# Subject: Use the short formula for the helium J = 2 shift

Hi Nilufar,

You asked whether your script must solve the quadratic for the $J=2$ level of helium 1s3d, or whether the one-line formula will do. Use the one-line formula.

In our model, with a hydrogen-like outer electron, the triplet $J=2$ level lies at $\varepsilon=-216$ MHz before it mixes with the singlet. The singlet lies at $\Delta$, and the coupling between them is $V=1589$ MHz. Energies are measured from the unsplit triplet. The mixed levels satisfy $(E-\varepsilon)(E-\Delta)=V^2$, or

$$E-\varepsilon=\frac{V^2}{E-\Delta}.$$

Each side is drawn separately below, so a level is a place where the two meet.

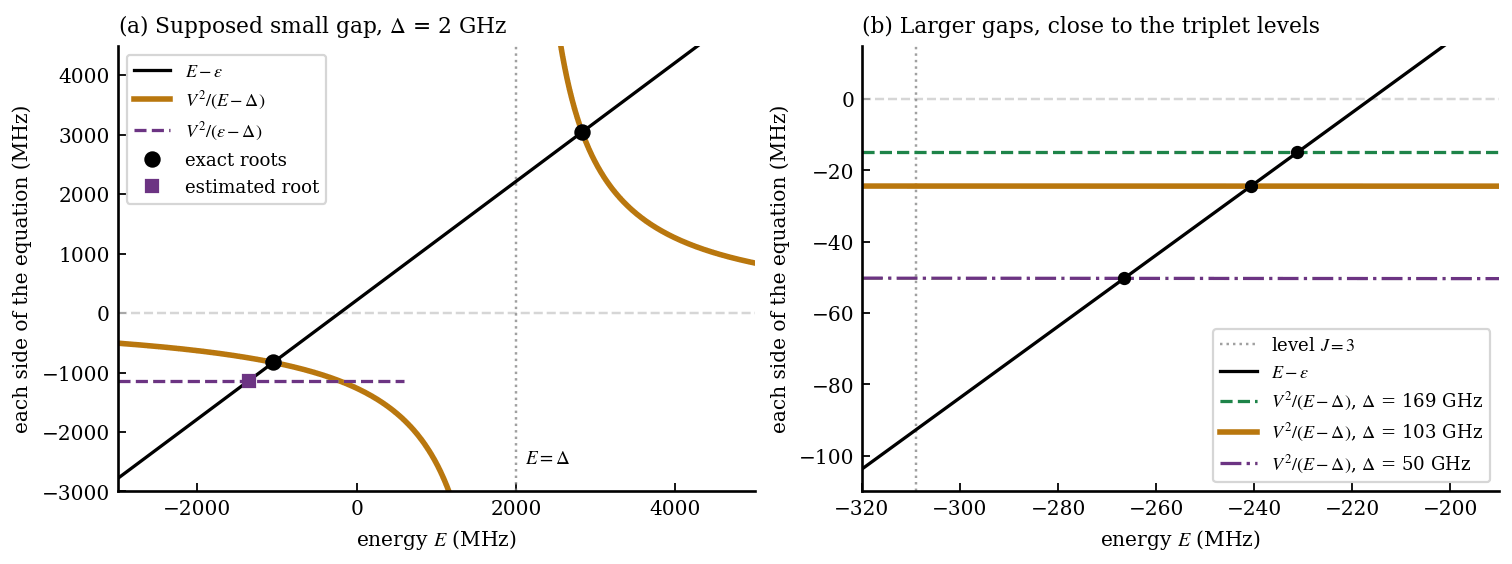

Start with (a), where the gap is made artificially small. The short formula replaces $E$ by $\varepsilon$ on the right-hand side only. In the picture, this swaps the orange curve for the purple dashed line, which touches the curve at $E=\varepsilon$, directly below the point where the black line passes through zero. A horizontal line meets the black one only once, so the quadratic has become linear and the upper root is gone.

Now follow both from that touching point to the left. The dashed line stays level while the curve climbs towards zero, because a level pushed down is further from the singlet and is pushed less. The square therefore lands about 300 MHz below the true lower root.

What matters, then, is how much the curve changes between $\varepsilon$ and the root. Its steepness at $\varepsilon$ is $V^2/(\Delta-\varepsilon)^2$. In (a) that is $(1589/2216)^2\approx0.51$, far from flat.

For helium, look at the thick orange line in (b), drawn with our calculated gap of 103 GHz. This is the full $V^2/(E-\Delta)$, with nothing replaced, yet it looks horizontal. Its steepness is $(1589/103\,546)^2\approx2.4\times10^{-4}$. The height of the black dot on it is the shift you need, in MHz. Multiply that height by the steepness and you have the error of the short formula: less than 0.01 MHz.

The model itself is much less exact than that. It ignores the overlap of the two electrons in the spin interactions, and a rough estimate of that effect changes the $J=2$ to $J=3$ interval by about 18 MHz. Solving the quadratic would not make your result any more reliable.

So put this in the script:

$$E_2\approx\varepsilon-\frac{V^2}{\Delta-\varepsilon}.$$

If you reuse it for another atom, compute $V^2/(\Delta-\varepsilon)^2$ first. If it isn't small compared with 1, go back to the quadratic.

Best,
Mateo